## Limits and scaling of three-level charge pumping

### Model and conventions

Consider an n-channel transistor on p-type Si(111)/SiO$_2$. Its interface carries P$_b$ levels (silicon dangling bonds) in the lower half gap, modelled as independent single-transition levels of uniform density $D_{it}$ per area and energy. Source, drain and substrate share one potential. Each gate cycle has three levels:

1. Accumulation fills every level with a hole.
2. An intermediate voltage $V_3$ is held for a time $t_e$, during which holes are emitted to the valence band.
3. Inversion supplies electrons, which recombine with all holes still trapped.

The gate steps are taken as instantaneous, and the return to accumulation is the same in every cycle. The pumped charge per cycle $Q_{cp}$ is counted positive. It falls by each hole that returns to the valence band during $t_e$.

At $V_3$ the surface Fermi level is fixed at $w=E_F-E_v$ above the valence band edge, with $w\gg kT$. The hole capture cross section $\sigma_p$ is taken as constant over the levels that contribute, and the degeneracy factor is one. Define

$$\nu=v_{th}\sigma_pN_v,\qquad \tau=\frac{e^{w/kT}}{\nu},\qquad x=\frac{E_F-E}{kT},\qquad s=\frac{t_e}{\tau}.$$

The surface hole density is $N_ve^{-w/kT}$, so the capture rate is $1/\tau$. Detailed balance makes the emission rate $e^x/\tau$. Electron exchange is left out until its own section below.

### Dimensional analysis

The charge unit is $Q_1=qAkTD_{it}$, where $A$ is the gate area. The remaining dimensionless groups are $\nu t_e$ and $w/kT$, or equivalently $s$ and $R=\nu\tau=e^{w/kT}$. Hence

$$\frac{Q_{cp}(t_e)-Q_{cp}(\infty)}{Q_1}=y(s,R).$$

The levels are independent and $E_F$ is fixed, so a uniform $D_{it}$ enters through $Q_1$ alone. It cannot enter a time read from the shape of the curve.

### The scaling function

The hole occupancy $f$ obeys $df/ds=(1-f)-e^xf$ with $f(0)=1$. Its solution is

$$f=\frac{1+e^x\,e^{-s(1+e^x)}}{1+e^x}.$$

Subtract the equilibrium value $1/(1+e^x)$ and integrate over the levels from $E_v$ upward, with the upper energy limit sent to infinity. With $u=1+e^x$,

$$y=\int_1^{1+R}\frac{e^{-su}}{u}\,du=E_1(s)-E_1\big(s(1+R)\big),\qquad E_1(s)=\int_s^\infty\frac{e^{-z}}{z}\,dz.$$

Differentiation gives the slope in units of $Q_1$:

$$m\equiv-\frac{1}{Q_1}\frac{dQ_{cp}}{d\ln t_e}=e^{-t_e/\tau}\left(1-e^{-\nu t_e}\right).$$

### Three regimes of the holding time

**Short, $\nu t_e\ll1$.** Expansion gives

$$m=\nu t_e\left(1-\frac{\nu t_e}{2}-\frac{t_e}{\tau}+\dots\right),$$

and $y$ starts from $\ln(1+R)$.

**Intermediate, $1/\nu\ll t_e\ll\tau$.** Here

$$\frac{dQ_{cp}}{d\ln t_e}=-qAkTD_{it},\qquad y=-\gamma-\ln s+s-E_1(\nu t_e)+\dots,$$

where $\gamma$ is Euler's constant. To first order in $s$ and $e^{-\nu t_e}$, the slope is $m=1-s-e^{-\nu t_e}$.

**Long, $t_e\gg\tau$.** The charge saturates as

$$y=\frac{e^{-s}}{s}\left(1-\frac1s+\dots\right).$$

For $R\to\infty$ the passage into saturation is:

| $t_e/\tau$ | slope $m$ | excess charge $y$ |
|---|---|---|
| 1/10 | 0.905 | 1.82 |
| 1/2 | 0.607 | 0.560 |
| 1 | 0.368 | 0.219 |
| 2 | 0.135 | 0.0489 |

### Saturation time and cross section

Define $t_{sat}$ as the time at which the slope has fallen to $1/e$ of its plateau. For $R\to\infty$ this is $t_{sat}=\tau$, so

$$\boxed{\sigma_p(E_F)=\frac{e^{(E_F-E_v)/kT}}{v_{th}N_v\,t_{sat}}}$$

The crossing of the extrapolated logarithmic line with the saturation level is a different time. Setting $-\gamma-\ln s=0$ gives $t_\times=e^{-\gamma}\tau$. Inserting $t_\times$ for $t_{sat}$ would overestimate $\sigma_p$ by the factor $e^\gamma=$ 1.78.

Exchanging holes and electrons gives the upper-half-gap result $\sigma_n(E_F)=e^{(E_c-E_F)/kT}/(v_{th}N_ct_{sat})$, with the electron values of $v_{th}$ and $\sigma$.

### Scaling with Fermi level, cross section and temperature

The plateau lies between $1/\nu$ and $\tau$, and its width in $\ln t_e$ is $w/kT$. Changing $\sigma_p$ shifts both ends equally on the logarithmic axis. Raising $w$ moves the upper end alone.

The rising edges coincide near $\nu t_e=1$, while the falling edge moves to longer times as $w/kT$ goes from 5 to 10 and 15. The curves show the slope $m$ against $\nu t_e$, each at fixed $w/kT$. The horizontal line marks $1/e$, which each falling edge crosses at $t_e\approx\tau$.

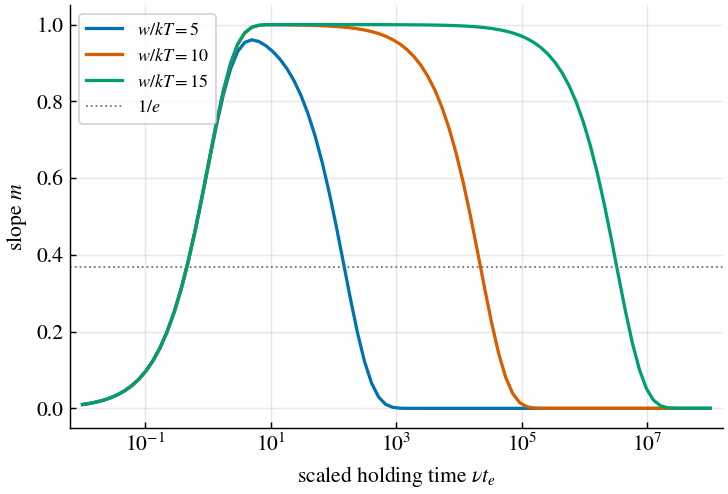

The slope peaks at $s=\ln(1+R)/R$. For large $R$ its maximum is

$$m_{max}=1-\frac{\ln R+1}{R}+\dots$$

For temperature scaling, take $v_{th}\propto T^{1/2}$, $N_v\propto T^{3/2}$, and $\sigma_p$ and $w$ independent of $T$. Then

$$\frac{d\ln\tau}{d\ln T}=-\frac{w}{kT}-2.$$

The exponential term is the larger one while $w>2kT$.

### A sloping density of states

Let $D_{it}(E)=D_F[1+(E-E_F)/L]$ with $L>0$, and put $\varepsilon=kT/L\ll1$. For $\nu t_e\gg1$ the slope weights the levels with $s\,e^x\exp(-se^x)$, times the common factor $e^{-s}$. This weight has unit area, mean $-\gamma-\ln s$ and variance $\pi^2/6$. In units of $qAkTD_F$,

$$m=e^{-s}\left[1+\varepsilon(\gamma+\ln s)\right].$$

On the plateau the density is therefore read at the emission front

$$E^*=E_v+kT\left[\ln(\nu t_e)+\gamma\right],$$

with an rms energy resolution of $\pi kT/\sqrt6$.

Suppose the plateau slope is read at $t_0=s_0\tau$, with $s_0\ll1$. The $1/e$ point then moves to $s=1+\delta$. To first order,

$$\delta=s_0+\varepsilon\ln\frac1{s_0}.$$

The first term comes from reading too near saturation, the second from reading too far from $E_F$. Their sum is least at $s_0=\varepsilon$, where $\delta=\varepsilon[1+\ln(1/\varepsilon)]$. Thus $t_{sat}$ is independent of the magnitude of $D_{it}$ but not of its gradient.

### Approach to midgap

Now include electrons. At $E=E_F$, let $\rho$ be the ratio of the electron to the hole capture rate. If both carriers have the same prefactor $\nu$,

$$\rho=e^{-(E_g-2w)/kT}.$$

The occupancy now relaxes with exponent $s(1+e^x)(1+\rho e^{-x})$. Counting the holes returned to the valence band, and extending the energy limits to infinity, gives

$$m=s\int_{-\infty}^{\infty}e^{x-s(1+e^x)(1+\rho e^{-x})}dx=e^{-s(1+\rho)}\,z\,K_1(z),\qquad z=2s\sqrt\rho,$$

where $K_1$ is the modified Bessel function. For small $\rho$, the slope at $s=1$ is

$$m=e^{-1}\left[1-\rho\left(\ln\frac1\rho+2-2\gamma\right)+\dots\right].$$

The crossover $\rho=1$ lies at $w=E_g/2$.

### Numbers for the lower half gap

Take $T=$ 300 K and these assumed model parameters: $w=$ 0.35 eV, $v_{th}=$ 10⁷ cm/s, $N_v=$ 2 × 10¹⁹ cm$^{-3}$, $\sigma_p=$ 10⁻¹⁵ cm$^2$, $D_{it}=$ 10¹² eV$^{-1}$cm$^{-2}$ and $A=$ 10⁻⁶ cm$^2$. The gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021), so $E_F$ lies in the lower half.

- **Time window:** the plateau runs from $1/\nu=$ 5.00 × 10⁻¹² s to $\tau=$ 3.79 × 10⁻⁶ s, which spans 5.88 decades. The extrapolated lines cross at 2.13 × 10⁻⁶ s.
- **Charge:** $Q_1=$ 4.14 × 10⁻¹⁵ C, or 9.54 × 10⁻¹⁵ C per decade of $t_e$.
- **Resolution:** the rms width is 33.2 meV.
- **Temperature:** $d\ln\tau/d\ln T=$ −15.5.
- **Density gradient:** for an assumed $L=$ 1 eV, the best reference time is 9.80 × 10⁻⁸ s. The first-order shift is $\delta=$ 0.120; solving the unexpanded slope condition gives 0.127.
- **Electron exchange:** with equal prefactors assumed, $\rho=$ 8.80 × 10⁻⁸. The relative slope reduction at $t_e=\tau$ is 1.50 × 10⁻⁶.

For a made-up reading $t_{sat}=$ 5 × 10⁻⁶ s, with the other parameters unchanged, the boxed formula gives $\sigma_p=$ 7.58 × 10⁻¹⁶ cm$^2$. An assumed overestimate of $w$ by 10 meV multiplies this result by 1.47.